Elastic sag limit of dishing in a periodic line array

I collect my premises first. A pad is pressed on a wafer with parallel metal-filled trenches of width w, repeated at pitch L. Between them stand flat dielectric lands of width b = L − w. P is the mean pressure over a full pitch, so P L is the load per period and unit line length. The pad is a smooth, isotropic, linear elastic half-space with Young's modulus E and Poisson ratio ν, in plane strain. The wafer is rigid, contact is frictionless and without adhesion, and the lands do not wear.

Coordinates: x runs across the lines with x = 0 at a trench centre, and z points into the pad from its surface z = 0. The surface displacement u(x) is positive into the pad. The sag is d(x) = u(land) − u(x), positive where the pad hangs below the land tops. I write A = 2(1 − ν²)/E, ρ = w/L, θ = πρ/2, c = cos θ and s = sin θ, with 0 < ρ < 1.

Problem 1. How does the pad surface respond to a pressure p₀ cos kx, with k > 0?

Solution. I use the Airy function

Φ = (p₀/k²)(1 + kz) e^(−kz) cos kx,

which is biharmonic and decays with depth. Tension counts as positive stress. The stresses are

σzz = ∂²Φ/∂x² = −p₀(1 + kz) e^(−kz) cos kx
σxx = ∂²Φ/∂z² = −p₀(1 − kz) e^(−kz) cos kx
σxz = −∂²Φ/∂x∂z = −p₀ kz e^(−kz) sin kx.

At z = 0 they give the required pressure and no shear. Plane strain then gives

εzz = [(1 + ν)/E][(1 − ν)σzz − νσxx]
    = −[(1 + ν)p₀/E](1 − 2ν + kz) e^(−kz) cos kx.

This part of the displacement vanishes at depth, so u = −∫₀^∞ εzz dz. The two terms in the bracket contribute (1 − 2ν)/k and 1/k, hence

u(x) = A (p₀/k) cos kx.

A shift in x gives the same rule for sine terms. The mean pressure moves the whole surface equally and drops out of the sag.

Problem 2. The trench floors carry no load. What pressure acts on the lands?

Solution. For a symmetric pressure p = P + Σ pₙ cos kₙx, with kₙ = 2πn/L and n ≥ 1, I form

G(ζ) = P + Σ pₙ e^(ikₙζ), ζ = x + iz.

On the surface Re G = p. Problem 1 gives du/dx = −A Σ pₙ sin kₙx, so Im G = −(1/A) du/dx. The contact problem becomes a search for a function G that is analytic in z > 0, has period L, tends to P at depth, is imaginary on the trenches and is real on the lands. I take

G(ζ) = P / √(1 − s²/sin²(πζ/L))

with the principal root. The root would meet its cut if sin²(πζ/L) were real and between 0 and s². That requires real ζ, so G is analytic in the pad. At depth sin² grows without bound and G → P. The symmetry G(−ζ*) = G(ζ)*, where the star is complex conjugation, makes the coefficients pₙ real.

On the land w/2 < x < L − w/2 the root is real and positive:

p(x) = P sin(πx/L) / √(sin²(πx/L) − s²), du/dx = 0.

On the half trench 0 < x < w/2, approached from inside the pad, the root is positive imaginary. Therefore

p = 0, Im G = −P sin(πx/L) / √(s² − sin²(πx/L)).

The land pressure is positive, so the lands stay in contact. Its corner singularities are integrable. With y = cos(πx/L) the load per period is

(PL/π) ∫ from −c to c of dy/√(c² − y²) = PL,

as required.

The solution is unique among those of finite elastic energy. Let p′ and u′ be the differences between two solutions. On the trenches p′ = 0, on the lands u′ is constant, and p′ has zero mean. Thus ½∫p′u′ dx = 0 over a period. By Problem 1 this same energy is (AL/4) Σ p′ₙ²/kₙ, a sum of non-negative terms. Each p′ₙ therefore vanishes.

Problem 3. Find the sag profile and its maximum.

Solution. From Problem 2, on 0 < x < w/2,

du/dx = A P sin(πx/L) / √(cos²(πx/L) − c²),

where I used s² − sin² = cos² − c². I integrate from x to the trench edge, again with y = cos(πx/L):

d(x) = (APL/π) ∫ from c to cos(πx/L) of dy/√(y² − c²)
     = (APL/π) arccosh[cos(πx/L)/c].

The profile is even in x and largest at x = 0. Written out,

d_max = [2(1 − ν²)PL/(πE)] arccosh[1/cos(πw/(2L))].

I check this by a route that uses the land pressure but not the slope in the trench. The series Σ cos(nβ)/n = −ln|2 sin(β/2)| turns Problem 1 into

u(x) = constant − (A/π) ∫ p(x′) ln|2 sin(π(x − x′)/L)| dx′,

with the integral over one period. On a land I set cos(πx′/L) = c sin φ. The load element becomes p dx′ = (PL/π) dφ in magnitude, with φ between −π/2 and π/2. Subtracting u at the trench centre from u at the land centre gives

d_max = (APL/π²) ∫ ln[√(1 − c² sin²φ)/(c|sin φ|)] dφ.

The standard integrals over this range are

∫ ln|sin φ| dφ = −π ln 2
∫ ½ ln(1 − c² sin²φ) dφ = π ln[(1 + s)/2].

The integral in d_max is therefore π ln[(1 + s)/c], which equals π arccosh(1/c). Both routes agree.

Problem 4. Why does this free sag limit the dishing?

Solution. I add a removal law. The metal starts flush with the lands and recedes at a rate proportional to the local contact pressure (Preston's law with a constant positive coefficient). There is no removal without contact. The pad stays in elastic equilibrium at fixed P, and floor pressures are taken as regular enough for the boundary lemma below.

I extend u into the pad as a harmonic function φ(x,z) with φ = u at the surface. Problem 1 then gives −∂φ/∂z = Ap there. Hopf's lemma says that the outward normal derivative of a nonconstant harmonic function is positive at a boundary maximum and negative at a boundary minimum. Here the outward direction is −z.

First, the pad touches every land throughout. Because P > 0, φ falls towards −∞ at depth, so its maximum lies on the surface. The lemma gives p > 0 there, so this point touches the wafer. No wafer point stands above the lands, hence u nowhere exceeds the land value. Since the pad cannot penetrate a land, u equals the land value on all of it.

Second, a loaded floor reduces the sag. Let φ′ be the actual extension minus that of the free-trench state, with both set to zero on the lands. Its surface pressure has zero mean, so φ′ tends to its surface mean at depth. In the trench its pressure is the floor pressure q ≥ 0. A negative minimum would have to lie in the trench and would require q < 0 by the lemma. Hence φ′ ≥ 0, and the actual sag is at most d(x).

Metal is removed only where it touches the pad, and there its recess equals the actual sag. The recess can never pass d(x). It also never decreases, so it converges. The contact pressure depends continuously on the floor shape, so a nonzero pressure on the limiting floor would keep removing metal and contradict convergence. The limiting floor is therefore unloaded, and the pad above it has the free sag d(x). Non-penetration makes the recess at least d(x), while the bound makes it at most d(x). The final dishing profile is exactly d(x).

Problem 5. What becomes of the maximum for isolated trenches and for narrow lands?

Solution. For isolated trenches I keep w and P fixed and let L → ∞. Then θ → 0 and arccosh(1/cos θ)/θ → 1, so

d_max → (APL/π)(πw/(2L)) = (1 − ν²)Pw/E.

At finite pitch the sag is larger than this. The derivative of arccosh(1/cos θ) is 1/cos θ, which exceeds 1 for 0 < θ < π/2, so arccosh(1/cos θ) > θ.

For narrow lands I keep L and P fixed and let b → 0. Now c = sin(πb/(2L)) → 0, and arccosh(1/c) = ln[(1 + s)/c] approaches ln(2/c). Hence

d_max − (APL/π) ln[4L/(πb)] → 0.

The sag grows logarithmically as the lands narrow. Their mean pressure PL/b grows as 1/b.

Problem 6. How much metal is lost on average across a trench?

Solution. With t = πx/L, I need

J(θ) = ∫ from −θ to θ of arccosh(cos t/cos θ) dt.

The integrand vanishes at both limits, so differentiating J leaves the derivative of the integrand:

dJ/dθ = tan θ ∫ from −θ to θ of cos t/√(sin²θ − sin²t) dt = π tan θ.

The last integral is π, by the substitution sin t = sin θ sin α. Since J(0) = 0, J = −π ln cos θ. Dividing the dished area by w gives the mean sag

d_mean = [APL/(πρ)] ln(1/c).

For a rail of initial thickness H and uniform resistivity, with a flat bottom and vertical walls, the cross-section falls from wH to w(H − d_mean). The resistance ratio at the dishing limit is R/R₀ = H/(H − d_mean).

Problem 7. Copper power rails of width 90 µm repeat at a pitch of 100 µm, a local density of 90 percent. The mean pressure is 20 kPa and the initial rail thickness is 1 µm. The model pad has an assumed modulus of 100 MPa and an assumed Poisson ratio of 0.3. Find the dishing limit and the rise in resistance. Then find two layouts that hold the maximum to 10 nm: one by changing the pitch at fixed density, the other by changing the density at fixed pitch.

Solution. The lands are 10 µm wide and carry a mean pressure of 200 kPa. The length scale of the sag is

APL/π = 11.6 nm.

With 1/c = 6.39, arccosh(1/c) = 2.54, and

d_max = 29.5 nm.

The isolated-trench formula with the same w and P would give 16.4 nm. The periodic array sags 1.80 times as far, because each trench also feels the load taken off its neighbours. The narrow-land formula gives 29.5 nm, which agrees with the full result to within one part in a thousand.

The mean copper loss is

d_mean = 23.9 nm,

so the resistance of each rail rises by 2.45 percent relative to a flush rail.

For the first layout I keep ρ fixed. Then d_max is proportional to L, and the largest pitch is

L_new = L D/d_max = 34.0 µm,

where D is the allowed maximum. The rails become 30.6 µm wide and the lands 3.40 µm.

For the second layout I keep L fixed and invert the sag formula:

ρ_new = (2/π) arccos[1/cosh(πD/(APL))].

This gives a density of 49.2 percent, with rails 49.2 µm wide. Both layouts meet the same limit, but the first retains the original copper density by dividing the metal into narrower rails.

The plot below shows the maximum sag of the model pad against trench width, at a fixed pitch of 100 µm and a mean pressure of 20 kPa, together with the two limiting formulas of Problem 5. As the trenches widen, the full result rises away from the isolated-trench line and merges with the narrow-land curve. It crosses the allowed maximum of 10 nm at the second layout, w = 49.2 µm.

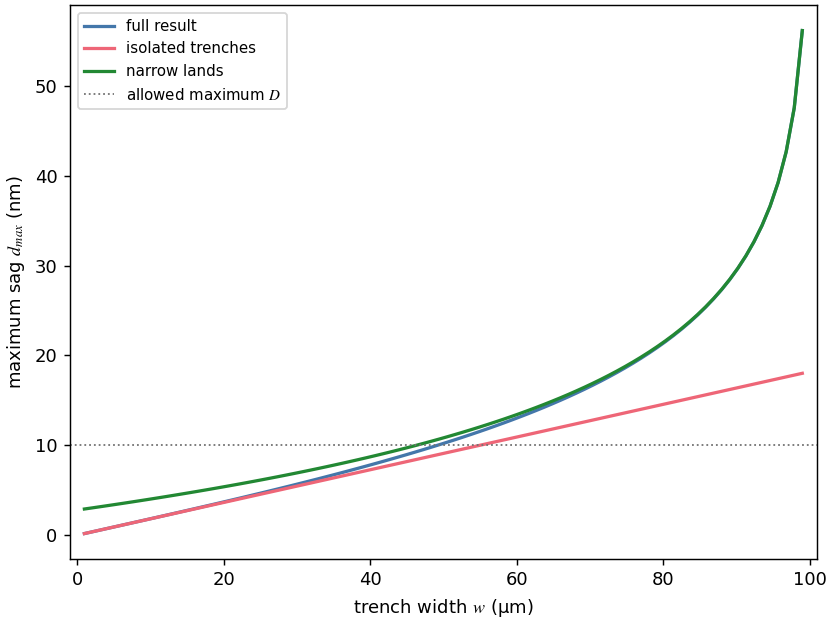

These lengths belong to the model pad with the assumed E and ν. At fixed geometry and ν, the sag scales as P/E. Copper's own stiffness does not enter, since the wafer is taken as rigid and the copper surface is unloaded at the limit.